# Gate capacitance of an aligned nanotube array with mutual screening

For parallel nanotubes of radius $r$ and pitch $S$, with axes a height $h$ above a planar gate, the electrostatic capacitance per tube and per unit length is

$$C\simeq\frac{2\pi\varepsilon}{\ln\!\left[\dfrac{S}{\pi r}\,\sinh\dfrac{2\pi h}{S}\right]},\qquad r\ll S,\; r\ll h .$$

The derivation sums the potential of an array of line charges and averages it over a tube surface. Two bounds then enclose the capacitance at finite $r$ and close on the formula as $r\to0$.

## Premises and conventions

- The gate is a perfect conductor in the plane $y=0$, at potential zero.
- The tubes are infinitely long, perfectly conducting cylinders along $z$. Their axes are at $x=nS$, $y=h$, with $n$ running over all integers, and $S>2r$, $h>r$.
- A uniform dielectric of permittivity $\varepsilon$ fills the space $y>0$ outside the tubes and holds no free charge.
- All tubes are at the same potential $V$, and each carries the charge $\lambda$ per unit length. The potential stays bounded as $y\to\infty$.
- The capacitance is $C=\lambda/V$, in farads per metre of one tube. It is purely electrostatic: the density of states of the tubes does not enter.

Two dimensionless lengths shorten the formulas:

$$\eta=\frac{2\pi h}{S},\qquad \rho=\frac{2\pi r}{S}.$$

## Step 1: potential of the array of line charges

Replace each tube by a line charge $\lambda$ on its axis. An image charge $-\lambda$ at $(nS,-h)$ makes the potential vanish on the gate. With $w_\pm=x+i(y\pm h)$, the distances from $(x,y)$ to the $n$th charge and to its image are $|w_--nS|$ and $|w_+-nS|$. Hence

$$\varphi(x,y)=\frac{\lambda}{2\pi\varepsilon}\lim_{N\to\infty}\sum_{n=-N}^{N}\ln\frac{|w_+-nS|}{|w_--nS|}.$$

Combine the terms $n$ and $-n$ through

$$(w-nS)(w+nS)=-n^2S^2\left(1-\frac{w^2}{n^2S^2}\right).$$

The prefactors $-n^2S^2$ cancel between numerator and denominator. Euler's product

$$\sin\frac{\pi w}{S}=\frac{\pi w}{S}\prod_{n=1}^{\infty}\left(1-\frac{w^2}{n^2S^2}\right)$$

then gives

$$\varphi=\frac{\lambda}{2\pi\varepsilon}\ln\left|\frac{\sin(\pi w_+/S)}{\sin(\pi w_-/S)}\right|.$$

For real $p$ and $q$, $|\sin(p+iq)|^2=\tfrac12(\cosh 2q-\cos 2p)$, so

$$\varphi(x,y)=\frac{\lambda}{4\pi\varepsilon}\ln\frac{\cosh\frac{2\pi(y+h)}{S}-\cos\frac{2\pi x}{S}}{\cosh\frac{2\pi(y-h)}{S}-\cos\frac{2\pi x}{S}}.\tag{1}$$

At $y=0$ the two arguments coincide and $\varphi=0$, as required. As $y\to\infty$, $\varphi$ tends to the constant $\lambda h/(\varepsilon S)$, so the field vanishes far above the array.

## Step 2: mean potential on a tube surface

Consider the tube at $x=0$ and let $s$ be the distance from its axis. Split off its own line charge:

$$\varphi=-\frac{\lambda}{2\pi\varepsilon}\ln\frac{s}{S}+\varphi_{\rm rest}.$$

The sources of $\varphi_{\rm rest}$ are the other tubes and all the images. They lie outside the circle $s=r$, so $\varphi_{\rm rest}$ is harmonic inside it. By the mean-value theorem, its average over the circle equals its value on the axis.

To find that value, let $s\to0$ in (1). The numerator tends to

$$\cosh 2\eta-1=2\sinh^2\eta,$$

and the denominator is $2\pi^2s^2/S^2$ to leading order. Therefore

$$\varphi_{\rm rest}(0,h)=\frac{\lambda}{2\pi\varepsilon}\ln\left(\frac{\sinh\eta}{\pi}\right).$$

Adding the self-term at $s=r$ gives the mean potential on the surface:

$$\langle\varphi\rangle=\frac{\lambda}{2\pi\varepsilon}\,\Lambda,\qquad \Lambda=\ln\!\left[\frac{S}{\pi r}\sinh\frac{2\pi h}{S}\right].\tag{2}$$

No expansion in $r$ remains in (2). What is still open is the link between this mean and the potential $V$ of an equipotential tube.

## Step 3: a lower bound on the capacitance

Spread the charge of each tube uniformly over its surface. Outside the tubes and on their surfaces, the potential is still (1). The electrostatic energy per tube and unit length is $\tfrac12\lambda\langle\varphi\rangle$.

Thomson's theorem states that, at fixed total charge on each conductor, the equilibrium distribution has the least energy. It can be applied to one period: by mirror symmetry no field crosses the planes $x=\pm S/2$, and the field vanishes as $y\to\infty$. The equilibrium energy is $\lambda^2/(2C)$, so

$$\frac{\lambda^2}{2C}\le\frac{\lambda^2\Lambda}{4\pi\varepsilon}
\quad\Longrightarrow\quad C\ge\frac{2\pi\varepsilon}{\Lambda}.\tag{3}$$

## Step 4: an upper bound on the capacitance

**The lowest potential on the circle.** Write points of the circle $s=r$ as $u=2\pi(y-h)/S$, $v=2\pi x/S$, with $u^2+v^2=\rho^2$. The denominator in (1) obeys

$$\cosh u-\cos v=\sum_{m\ge1}\frac{u^{2m}-(-1)^mv^{2m}}{(2m)!}\le\sum_{m\ge1}\frac{(u^2+v^2)^m}{(2m)!}=\cosh\rho-1,$$

with equality at $v=0$. The numerator is $\cosh(2\eta+u)-\cos v$. Since $2\eta>\rho$, it is smallest at $u=-\rho$, $v=0$. Both extremes occur at the lowest point of the tube, so the minimum of $\varphi$ is there:

$$\varphi_{\min}=\frac{\lambda}{4\pi\varepsilon}\ln\frac{\cosh(2\eta-\rho)-1}{\cosh\rho-1}=\frac{\lambda}{2\pi\varepsilon}\ln\frac{\sinh(\eta-\rho/2)}{\sinh(\rho/2)}.$$

It is positive because $h>r$.

**Comparison with equipotential tubes.** Let $\psi$ be the true potential when all tubes are held at $\varphi_{\min}$. The difference $\varphi-\psi$ is harmonic in the dielectric, periodic and bounded. It is zero on the gate and nonnegative on the tubes. Above the array it tends to its horizontal mean, which does not depend on $y$, so its limit cannot lie below its least value on a horizontal line. The minimum principle then gives $\varphi-\psi\ge0$ throughout the dielectric.

As the difference vanishes at $y=0$, its slope there satisfies $\partial_y(\varphi-\psi)\ge0$. By Gauss's law over one period, the charge on the gate is opposite to the charge on one tube. Thus

$$\lambda=\varepsilon\int_0^S\partial_y\varphi\big|_{y=0}\,dx\;\ge\;\varepsilon\int_0^S\partial_y\psi\big|_{y=0}\,dx=C\varphi_{\min}.$$

Together with (3),

$$\boxed{\;\frac{2\pi\varepsilon}{\ln\!\left[\frac{S}{\pi r}\sinh\frac{2\pi h}{S}\right]}\;\le\; C\;\le\;\frac{2\pi\varepsilon}{\ln\!\left[\sinh\frac{\pi(2h-r)}{S}\Big/\sinh\frac{\pi r}{S}\right]}\;}\tag{4}$$

As $r\to0$ at fixed $S$ and $h$, $\sinh(\pi r/S)\to\pi r/S$ and $\sinh(\eta-\rho/2)\to\sinh\eta$. The difference between the two logarithms tends to zero while each grows without limit. The ratio of the bounds therefore tends to one, which proves the formula stated at the top.

## Step 5: what mutual screening does

Since $S/(\pi r)=2h/(r\eta)$,

$$\Lambda=\ln\frac{2h}{r}+\ln\frac{\sinh\eta}{\eta}.$$

The first term belongs to a single tube above a gate. The second is positive for finite $S$ and vanishes as $S\to\infty$. It is the mutual screening: neighbours raise the potential of a tube at given charge and so lower its capacitance.

For the capacitance per gate area, $C_A=C/S$, use $\sinh\eta=\tfrac12e^{\eta}(1-e^{-2\eta})$. With $C=2\pi\varepsilon/\Lambda$,

$$\frac{\varepsilon}{C_A}=h+\frac{S}{2\pi}\left[\ln\frac{S}{2\pi r}+\ln\!\left(1-e^{-4\pi h/S}\right)\right].\tag{5}$$

The left side is the gap of a parallel-plate capacitor with the same capacitance per area. The first term on the right is the height of the tube axes, and the second is the correction for gathering the charge on separate tubes.

## Numerical illustration

Take 200 tubes per micrometre on a gate oxide 5 nm thick, a model of an aluminium oxide layer. The assumed parameters are a tube radius of 0.6 nm and a relative permittivity of 8. The tubes rest on the oxide, and a covering layer of the same permittivity is assumed, so that the dielectric is uniform.

The geometry follows:

- pitch $S=$ 5 nm
- axis height $h=$ oxide thickness $+\,r=$ 5.60 nm
- $\eta=$ 7.04 and $\Lambda=$ 7.32

| Quantity | Value |
|---|---|
| $C$ from the formula, the lower bound in (4) | 60.8 pF/m |
| Upper bound in (4) | 64.3 pF/m |
| Single-tube formula $2\pi\varepsilon/\ln(2h/r)$ | 152 pF/m |
| $C_A=C/S$ from the formula | 1.22 μF/cm² |
| Parallel plate with gap $h$, $\varepsilon/h$ | 1.26 μF/cm² |

The upper bound lies 5.8 % above the formula, which limits the error of the formula for this model. Mutual screening reduces the capacitance per tube to 0.40 of the single-tube value. By (5), the equivalent plate gap is 5.82 nm, of which 0.22 nm is the correction for separate tubes.

The capacitance per tube $C$ is bracketed by the two bounds in (4), plotted here against the tube density $1/S$ at fixed oxide thickness 5 nm, tube radius 0.6 nm and relative permittivity 8. In a sparse array both bounds lie close to the single-tube value. As the tubes move together, mutual screening pulls both far below it, while the gap between them stays small.

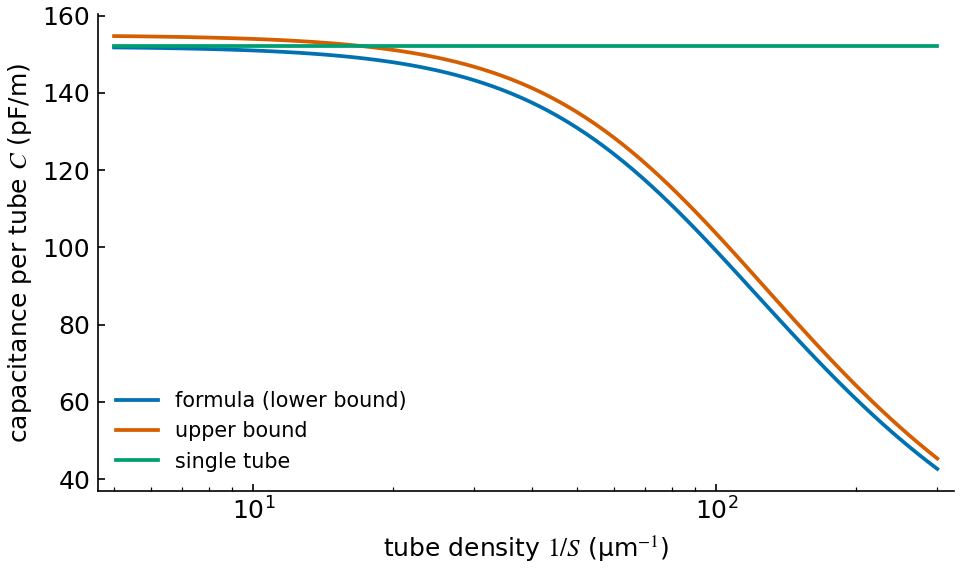

